# Kinetic and direct exchange of two electrons on two centres

## Premises and conventions

I define the exchange constant $J$ of two electrons on two centres by the spin Hamiltonian

$$\hat H_{\rm spin}=J\,\hat{\mathbf S}_a\cdot\hat{\mathbf S}_b+\text{constant},$$

where $\hat{\mathbf S}_a$ and $\hat{\mathbf S}_b$ are the spins on the two centres in units of $\hbar$. For two spins $1/2$ coupled to total spin $S$, the product is $\hat{\mathbf S}_a\cdot\hat{\mathbf S}_b=\tfrac12[S(S+1)-\tfrac32]$, which is $1/4$ in the triplet and $-3/4$ in the singlet. Hence $J=E_T-E_S$, and a positive $J$ puts the singlet below the triplet.

I derive $J$ from three premises, to which I add a fourth once the integrals are defined.

**P1.** The nuclei are fixed, and the Hamiltonian is nonrelativistic and independent of spin. All electrons but two occupy a frozen closed-shell core.

**P2.** The remaining two electrons are confined to two real, orthonormal spatial orbitals $a$ and $b$, the magnetic orbitals, one for each centre. Both are orthogonal to the core, and the product $ab$ does not vanish identically.

**P3.** A spatial symmetry operation of the Hamiltonian interchanges $a$ and $b$.

By P1 the two electrons move under

$$\hat H=\hat h(1)+\hat h(2)+\frac{e^2}{4\pi\varepsilon_0 r_{12}},$$

where $\hat h$ contains the kinetic energy, the attraction of the nuclei, and the Coulomb and exchange fields of the core. I omit the energy of the core and the nuclear repulsion, because at a given geometry they shift singlet and triplet equally.

I write $h_{pq}=\langle p|\hat h|q\rangle$ and use the charge-distribution notation for the two-electron integrals,

$$(pq|rs)=\frac{e^2}{4\pi\varepsilon_0}\iint\frac{p(\mathbf r_1)q(\mathbf r_1)\,r(\mathbf r_2)s(\mathbf r_2)}{r_{12}}\,d^3r_1\,d^3r_2 .$$

Real orbitals and P3 leave six distinct integrals:

$$\epsilon=h_{aa}=h_{bb},\qquad h_{ab}=h_{ba},$$

$$C_{aa}=(aa|aa)=(bb|bb),\qquad C_{ab}=(aa|bb),$$

$$K=(ab|ab),\qquad L=(aa|ab)=(bb|ab).$$

From them I form the hopping integral and the effective on-site repulsion,

$$t=h_{ab}+L,\qquad U=C_{aa}-C_{ab}. \tag{1}$$

Thus $t$ includes the hybrid integral $L$, and $U$ is the rise in Coulomb repulsion when an electron moves from its own centre to the one already occupied by the other electron.

The sign of the exchange integral $K$ follows from its form as the Coulomb interaction of the real distribution $\rho=ab$ with itself. With $\tilde\rho(\mathbf k)$ the Fourier transform of $\rho$, and $4\pi/k^2$ that of $1/r$,

$$K=\frac{e^2}{4\pi\varepsilon_0}\int\frac{d^3k}{(2\pi)^3}\,\frac{4\pi}{k^2}\,|\tilde\rho(\mathbf k)|^2>0 . \tag{2}$$

The inequality is strict because $\rho$ is not identically zero. Orthogonality makes the integral of $\rho$ vanish, but leaves its self-repulsion positive.

**P4.** The integrals satisfy $U>2{K}$, which by (2) implies $U>0$.

## The matrix over determinants

Two electrons in four spin orbitals give six determinants. Since $\hat H$ commutes with $\hat S_z$, the four with $M_S=0$ form a closed block, and this block contains one component of every spin multiplet. I denote spin $\beta$ by a bar and fix the phases by writing the $\alpha$ spin orbital first:

$$|p\bar q|=\frac1{\sqrt2}\left[p(1)\alpha(1)\,q(2)\beta(2)-q(1)\beta(1)\,p(2)\alpha(2)\right].$$

My basis is

$$\Phi_1=|a\bar b|,\qquad \Phi_2=|b\bar a|,\qquad \Phi_3=|a\bar a|,\qquad \Phi_4=|b\bar b| .$$

I call $\Phi_1$ and $\Phi_2$ neutral, since each has one electron per centre, and $\Phi_3$ and $\Phi_4$ ionic. By P2 the four are orthonormal.

A matrix element between two such determinants has four terms. The two cross terms vanish on spin integration, and the two direct terms are equal because $\hat H$ is symmetric in the electrons. This leaves

$$\langle p\bar q|\hat H|r\bar s\rangle=h_{pr}\,\delta_{qs}+\delta_{pr}\,h_{qs}+(pr|qs).$$

I apply this rule to each kind of element:

- A neutral diagonal element is $H_{11}=H_{22}=2\epsilon+C_{ab}$.
- An ionic diagonal element is $H_{33}=H_{44}=2\epsilon+C_{aa}$.
- Between the two neutral determinants both orbitals change, so $H_{12}=(ab|ba)=K$.
- Between the two ionic determinants both orbitals change as well, so $H_{34}=(ab|ab)=K$.
- Between a neutral and an ionic determinant one orbital changes. For instance $H_{13}=h_{ba}+(aa|ba)=t$ and $H_{14}=h_{ab}+(ab|bb)=t$, and interchanging $a$ and $b$ gives $H_{24}=H_{23}=t$.

I take $2\epsilon+C_{ab}$ as the zero of energy and obtain

$$H=\begin{pmatrix}0&K&t&t\\K&0&t&t\\t&t&U&K\\t&t&K&U\end{pmatrix}. \tag{3}$$

## Spin adaptation and the gap

The matrix (3) is unchanged when I interchange the two neutral determinants or the two ionic ones, so I pass to sums and differences. In the products below the first factor belongs to electron 1 and the second to electron 2:

$$T=\frac{\Phi_1-\Phi_2}{\sqrt2}=\tfrac12(ab-ba)(\alpha\beta+\beta\alpha),$$

$$N=\frac{\Phi_1+\Phi_2}{\sqrt2}=\tfrac12(ab+ba)(\alpha\beta-\beta\alpha),$$

$$I_\pm=\frac{\Phi_3\pm\Phi_4}{\sqrt2}=\tfrac12(aa\pm bb)(\alpha\beta-\beta\alpha).$$

The spin factors identify $T$ as the $M_S=0$ component of the triplet, and $N$, $I_+$ and $I_-$ as singlets. Acting with (3) on each gives

$$HT=-K\,T,\qquad HI_-=(U-K)\,I_-,$$

$$HN=K\,N+2t\,I_+,\qquad HI_+=2t\,N+(U+K)\,I_+ .$$

In the triplet the hopping amplitudes from $\Phi_1$ and $\Phi_2$ cancel, so its energy does not depend on $t$:

$$E_T=-K. \tag{4}$$

In $N$ the same amplitudes add, and the remaining problem is the block

$$H_{\rm singlet}=\begin{pmatrix}K&2t\\2t&U+K\end{pmatrix}$$

in the basis $N,I_+$. Both diagonal elements contain $+K$, so $K$ shifts the two eigenvalues without affecting the mixing. I write the lower eigenvalue as $E_S=K-J_{\rm kin}$, and the secular equation $(K-E)(U+K-E)=4t^2$ becomes

$$J_{\rm kin}\,(U+J_{\rm kin})=4t^2 . \tag{5}$$

The lower eigenvalue corresponds to the non-negative root,

$$J_{\rm kin}=\frac{R-U}{2},\qquad R=\sqrt{U^2+16t^2}. \tag{6}$$

The two eigenvalues of the block are therefore $K+(U-R)/2$ and $K+(U+R)/2$. By P4, $E_S\le K<U-K$ and $E_T<U-K$, while the upper eigenvalue of the block is at least $U+K$. Hence $E_S$ and $E_T$ are the two lowest levels for every $t$. Their difference is

$$\boxed{J=E_T-E_S=\frac{\sqrt{U^2+16t^2}-U}{2}-2{K}.} \tag{7}$$

I call the first term, $J_{\rm kin}$, the kinetic exchange. It is positive for $t\ne0$ and favours the singlet, which is lowered by mixing with $I_+$. I call the second term, $-2{K}$, the direct exchange. It is the gap between the unmixed neutral states $T$ and $N$, and by (2) it favours the triplet.

## The ionic weight

I write the normalised lower singlet as $\Psi_S=c_NN+c_II_+$ and define its ionic weight as $w=c_I^2$, the probability of finding both electrons in the same one of the orthogonal orbitals $a$ and $b$. For $t\ne0$ the first row of the eigenvalue equation, $(K-E_S)c_N+2t\,c_I=0$, gives

$$\frac{c_I}{c_N}=-\frac{J_{\rm kin}}{2t}. \tag{8}$$

Squaring and eliminating $4t^2$ with (5), I find

$$\frac{w}{1-w}=\frac{J_{\rm kin}^2}{4t^2}=\frac{J_{\rm kin}}{U+J_{\rm kin}} .$$

Solving for $w$ gives $w=J_{\rm kin}/(U+2J_{\rm kin})$. By (6) the denominator is $R$, so

$$\boxed{w=\frac{J_{\rm kin}}{R}=\frac12\left[1-\frac{U}{\sqrt{U^2+16t^2}}\right].} \tag{9}$$

This expression also covers $t=0$, where $\Psi_S=N$ and $w=0$. The weight is independent of $K$, rises monotonically with $|t|/U$, and tends to $1/2$ as $|t|/U\to\infty$.

The Hellmann–Feynman theorem gives me a second route. The derivative of (3) with respect to $U$, at fixed $t$ and $K$, is the projector on the ionic determinants. For the normalised eigenvector $\Psi_S$ it follows that $w=\partial E_S/\partial U=\tfrac12(1-U/R)$, in agreement with (9).

With (8) and (9) I can split the lowering of the singlet into two parts. The hopping terms contribute $4t\,c_Nc_I=-2J_{\rm kin}(1-w)$, and the ionic admixture costs $Uw$ in repulsion. Their sum is

$$-2J_{\rm kin}+w\,(U+2J_{\rm kin})=-J_{\rm kin},$$

so the kinetic exchange is the gain from hopping less the repulsion paid for it.

## The effective Hamiltonian in the neutral space

I now take $\Phi_1$ and $\Phi_2$ as the model space $P$, and $\Phi_3$ and $\Phi_4$ as its complement $Q$. I seek a $2\times2$ operator on $P$ whose eigenvalues are $E_S$ and $E_T$ and whose eigenvectors are the projections of the corresponding states. With

$$\sigma=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad G=1+\sigma,\qquad G^2=2G,\qquad \sigma G=G\sigma=G,$$

the matrix (3) takes the block form

$$H=\begin{pmatrix}H_P&V\\V&H_Q\end{pmatrix},\qquad H_P=K\sigma,\qquad H_Q=U+K\sigma,\qquad V=tG .$$

The projections of $\Psi_S$ and $T$ on $P$ are $c_NN$ and $T$. They are linearly independent because $c_N^2=1-w>1/2$. There is therefore a single matrix $X$ that generates the ionic part $X\mathbf c$ of either state from its neutral part $\mathbf c$. The two block rows of the eigenvalue equation read

$$(H_P+VX)\,\mathbf c=E\,\mathbf c,\qquad (V+H_QX)\,\mathbf c=E\,X\mathbf c .$$

The first row defines the Bloch effective Hamiltonian,

$$H_{\rm eff}=H_P+VX. \tag{10}$$

In the second row I replace $E\,\mathbf c$ by $H_{\rm eff}\,\mathbf c$. The resulting relation holds for two independent vectors $\mathbf c$, so it holds between the matrices, and I arrive at the Bloch equation

$$H_QX-XH_P=-V+XVX. \tag{11}$$

The triplet has no ionic part, so $X$ annihilates $T$, and the ionic part of the singlet lies along $I_+$. These two conditions fix the form $X=xG$ with a scalar $x$. Since $G$ commutes with $\sigma$, the terms in $K$ cancel on the left of (11), and $G^3=4G$ reduces the equation to

$$Ux=-t+4t\,x^2 .$$

The root that vanishes as $t\to0$ is

$$x=\frac{U-R}{8t}=-\frac{J_{\rm kin}}{4t}.$$

As $G$ doubles the symmetric combination, this root gives $c_I/c_N=2x$, which is (8). Inserting it in (10), I get

$$H_{\rm eff}=K\sigma+2tx\,G=K\sigma-\tfrac12J_{\rm kin}\,G=-K-\tfrac12J\,G, \tag{12}$$

where the last step uses $\sigma=G-1$ and $J=J_{\rm kin}-2{K}$. This matrix is Hermitian, because its eigenvectors $N$ and $T$ have different spin and are orthogonal, and its eigenvalues are real.

To turn (12) into a spin operator I order the spin orbitals by centre, $a$ before $b$. Then $|{\uparrow\downarrow}\rangle=|a\bar b|=\Phi_1$, whereas $|{\downarrow\uparrow}\rangle=|\bar ab|=-\Phi_2$. In the basis of these two spin states, $\hat{\mathbf S}_a\cdot\hat{\mathbf S}_b$ has diagonal elements $-1/4$ and off-diagonal elements $+1/2$. The minus sign in front of $\Phi_2$ reverses the off-diagonal elements, so in my determinant basis

$$\hat{\mathbf S}_a\cdot\hat{\mathbf S}_b=\tfrac14-\tfrac12G .$$

Eliminating $G$ from (12) gives

$$\boxed{\hat H_{\rm eff}=-K+J\left(\hat{\mathbf S}_a\cdot\hat{\mathbf S}_b-\tfrac14\right).} \tag{13}$$

The determinants with $M_S=\pm1$ are the other two components of the triplet, so they have energy $-K$ and $\hat{\mathbf S}_a\cdot\hat{\mathbf S}_b=1/4$. Equation (13) thus holds on all four neutral states. Equations (7), (9) and (13) rest on P1 to P4 and require no restriction on $|t|/U$.

## Quasi-degenerate perturbation theory

I take the diagonal blocks $H_P$ and $H_Q$ as the zeroth-order Hamiltonian and $V$ as the perturbation. The model levels are then $\pm K$ and the ionic levels are $U\pm K$. Expanding $X=\sum_{n\ge1}X^{(n)}$ in powers of $t$ turns (11) into the recursion

$$H_QX^{(1)}-X^{(1)}H_P=-V,$$

$$H_QX^{(n)}-X^{(n)}H_P=\sum_{i+j=n-1}X^{(i)}VX^{(j)}\qquad(n>1).$$

The linear map on the left has as its eigenvalues the differences between an ionic and a model level, namely $U$, $U$, $U+2{K}$ and $U-2{K}$. All are positive by P4, so each order has a unique solution. The source for $n=2$ is empty, and for higher even $n$ each term contains a lower even order, so the even orders vanish by induction. The odd sources are multiples of $G$, on which the map acts as multiplication by $U$. I obtain

$$X^{(1)}=-\frac tU\,G,\qquad X^{(3)}=\frac{X^{(1)}VX^{(1)}}{U}=\frac{4t^3}{U^3}\,G,$$

$$X^{(5)}=\frac{X^{(1)}VX^{(3)}+X^{(3)}VX^{(1)}}{U}=-\frac{32t^5}{U^5}\,G .$$

By (10), $H_{\rm eff}^{(n+1)}=VX^{(n)}$, which gives

$$H_{\rm eff}^{(2)}=-\frac{2t^2}{U}\,G,\qquad H_{\rm eff}^{(4)}=\frac{8t^4}{U^3}\,G,\qquad H_{\rm eff}^{(6)}=-\frac{64t^6}{U^5}\,G .$$

According to (12), each contribution to $J$ is $-2$ times the coefficient of $G$, so

$$\boxed{J=\frac{4t^2}{U}-\frac{16t^4}{U^3}-2{K}+O\!\left(\frac{t^6}{U^5}\right),} \tag{14}$$

and the sixth-order term is $+128\,t^6/U^5$. The same coefficients follow from (7) with the binomial series $\sqrt{1+\xi}=1+\xi/2-\xi^2/8+\xi^3/16-\dots$ at $\xi=16t^2/U^2$. The square root has branch points at $t=\pm iU/4$, so the series converges for $4|t|<U$ and diverges for $4|t|>U$. Within the same radius, (9) expands as

$$w=\frac{4t^2}{U^2}-\frac{48t^4}{U^4}+\dots$$

I can bound the truncation errors without using convergence. Let $j=4t^2/U$, and denote the gaps truncated at second and fourth order by

$$J_{\rm II}=j-2{K},\qquad J_{\rm IV}=j-\frac{j^2}{U}-2{K} .$$

Equation (5) can be written $j-J_{\rm kin}=J_{\rm kin}^2/U$, so $0<J_{\rm kin}<j$ for $t\ne0$. Using this relation twice,

$$J-J_{\rm IV}=\frac{j^2-J_{\rm kin}^2}{U}=\frac{J_{\rm kin}^2\,(j+J_{\rm kin})}{U^2},$$

which lies between zero and $2j^3/U^2$. For every $t\ne0$ I therefore have

$$J_{\rm IV}<J<J_{\rm II},\qquad J-J_{\rm IV}<\frac{128\,t^6}{U^5}. \tag{15}$$

## The sign of the coupling

The singlet lies below the triplet when $J_{\rm kin}>2{K}$. The left side of (5) increases with $J_{\rm kin}$ for $J_{\rm kin}\ge0$, so this condition is equivalent to $4t^2>2{K}(U+2{K})$, that is,

$$J>0\quad\Longleftrightarrow\quad 2t^2>K\,(U+2{K}). \tag{16}$$

At the crossing I set $J_{\rm kin}=2{K}$ in (9) and find the ionic weight

$$w_\times=\frac{2{K}}{U+4{K}}. \tag{17}$$

Since $w$ increases with $J_{\rm kin}$ at fixed $U$, the singlet is the ground state when its ionic weight exceeds this value.

## Illustration: a model of ethylene twisted towards the perpendicular form

### Dependence of the integrals on the twist

I model ethylene as two equivalent CH₂ groups on a common axis $z$, twisted against each other by an angle $\theta$ between $0$ (planar) and $\pi/2$ (perpendicular). Each group carries one p-like magnetic orbital that turns with it, and all other electrons belong to the frozen core. In cylindrical coordinates $(s,z,\varphi)$, with the origin at the midpoint of the bond, I assume

$$a=f_a\cos(\varphi+\theta/2),\qquad b=f_b\cos(\varphi-\theta/2),$$

where $f_a=f(s,z)$ and $f_b=f(s,-z)$ do not depend on $\theta$. I also assume $\int f_af_b\,s\,ds\,dz=0$, which makes the orbitals orthogonal at every angle. I take $\hat h$ to be independent of $\theta$ and to have the full symmetry of a cylinder. The twofold rotation $(z,\varphi)\to(-z,-\varphi)$ then interchanges $a$ and $b$, as P3 demands.

An operator of this symmetry preserves the angular factor of each orbital, so

$$h_{ab}\propto\int_0^{2\pi}\cos(\varphi+\theta/2)\cos(\varphi-\theta/2)\,d\varphi=\pi\cos\theta .$$

The three charge distributions are

$$a^2=\tfrac12f_a^2\,[1+\cos(2\varphi+\theta)],\qquad b^2=\tfrac12f_b^2\,[1+\cos(2\varphi-\theta)],$$

$$ab=\tfrac12f_af_b\,[\cos\theta+\cos2\varphi].$$

The kernel $1/r_{12}$ depends on the azimuths through an even function of $\varphi_1-\varphi_2$. Components with different azimuthal order $m$ therefore do not interact, and two components with $m=2$ interact in proportion to the cosine of their phase difference. With the angle-independent constants $W_m[u,v]=(u\cos m\varphi\,|\,v\cos m\varphi)$, I find

$$4C_{aa}=W_0[f_a^2,f_a^2]+W_2[f_a^2,f_a^2],$$

$$4C_{ab}=W_0[f_a^2,f_b^2]+W_2[f_a^2,f_b^2]\cos2\theta,$$

$$4L=\left(W_0[f_a^2,f_af_b]+W_2[f_a^2,f_af_b]\right)\cos\theta,$$

$$4{K}=W_0[f_af_b,f_af_b]\cos^2\theta+W_2[f_af_b,f_af_b].$$

Using (1) and $\cos2\theta=2\cos^2\theta-1$, I collect these into five constants:

$$t=t_0\cos\theta,\qquad U=U_\perp-U_1\cos^2\theta,\qquad K=K_\perp+K_1\cos^2\theta. \tag{18}$$

Both $K_\perp$ and $K_1$ are self-repulsions and are positive by the argument of (2). At the perpendicular geometry the hopping thus vanishes while the direct exchange survives.

### Numbers

As assumed parameters of the model I take $t_0=$ −3 eV, $U_\perp=$ 6 eV, $U_1=$ 0.1 eV, $K_\perp=$ 0.03 eV and $K_1=$ 0.1 eV. The difference $U-2{K}$ is smallest at the planar geometry, where it is 5.64 eV, so P4 holds at every angle.

At a twist of 80°, equation (18) gives $t=$ −0.521 eV, $U=$ 5.997 eV and $K=$ 33.0 meV. The kinetic exchange (6) is 175.9 meV and the direct exchange is -66.0 meV, so that $J=$ 109.8 meV. The fourth-order value lies below this by 0.307 meV, within the bound of 0.330 meV from (15). The same formulas give the following table.

| $\theta$ (degrees) | $4\lvert t\rvert/U$ | $J$ (meV) | $J_{\rm II}$ (meV) | $J_{\rm IV}$ (meV) | $w$ |
|---|---|---|---|---|---|
| 0 | 2.034 | 3476.0 | 5841.7 | -468.6 | 0.2794 |
| 45 | 1.426 | 2046.8 | 2865.2 | 1327.1 | 0.2129 |
| 70 | 0.685 | 552.3 | 619.8 | 537.3 | 0.0876 |
| 80 | 0.347 | 109.8 | 115.0 | 109.5 | 0.0277 |
| 85 | 0.174 | -16.3 | -15.9 | -16.3 | 0.0074 |
| 90 | 0 | -60.0 | -60.0 | -60.0 | 0 |

The boundary of convergence, $4|t|=U$, is a quadratic equation in $\cos\theta$ with the positive root

$$\cos\theta_{\rm conv}=\frac{U_\perp}{2|t_0|+\sqrt{4t_0^2+U_1U_\perp}} .$$

The series (14) therefore converges for twists beyond 60.1°. The first two rows lie outside this range, and in the planar row $J_{\rm IV}$ has the opposite sign to $J$.

To locate the singlet–triplet crossing I put $y=\cos^2\theta$ and insert (18) in (16). The condition $J>0$ becomes $py^2-qy+r<0$, with

$$p=K_1(2{K}_1-U_1),\qquad r=K_\perp(U_\perp+2{K}_\perp),$$

$$q=2t_0^2-K_1(U_\perp+2{K}_\perp)-K_\perp(2{K}_1-U_1).$$

For my parameters this quadratic is positive at $y=0$ and negative at $y=1$, so it has one root in between:

$$\cos^2\theta_\times=\frac{2r}{q+\sqrt{q^2-4pr}} .$$

The crossing lies at a twist of 84.1°. There the kinetic exchange equals $2{K}=$ 62.1 meV, and the ionic weight (17) is 0.0101.

Beyond this angle the triplet is the ground state of the model. At the perpendicular geometry the singlet is the purely neutral state $N$, and $J=-2{K}_\perp=$ -60.0 meV. The size of this gap comes from the assumed $K_\perp$, and its sign from the frozen core and the two-orbital space of P1 and P2, so both are results for the model and I claim neither for the molecule.

The plot below shows the exact gap (7) and its truncations $J_{\rm II}$ and $J_{\rm IV}$ against the twist, with the five constants of (18) held at their assumed values. The exact gap falls from 3.48 eV at the planar geometry, passes through zero at $\theta_\times=$ 84.1° and ends just below zero at the perpendicular one. The truncations bracket it as (15) requires and close in on it beyond $\theta_{\rm conv}=$ 60.1°, whereas towards the planar form $J_{\rm II}$ overshoots widely and $J_{\rm IV}$ turns over and becomes negative.

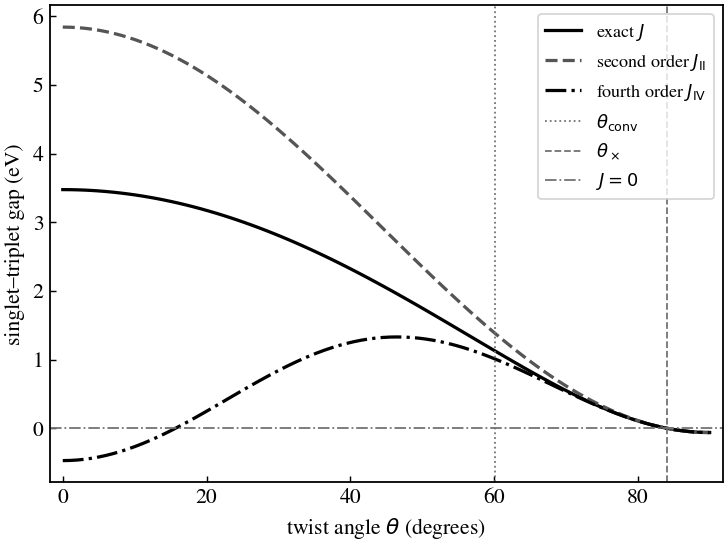

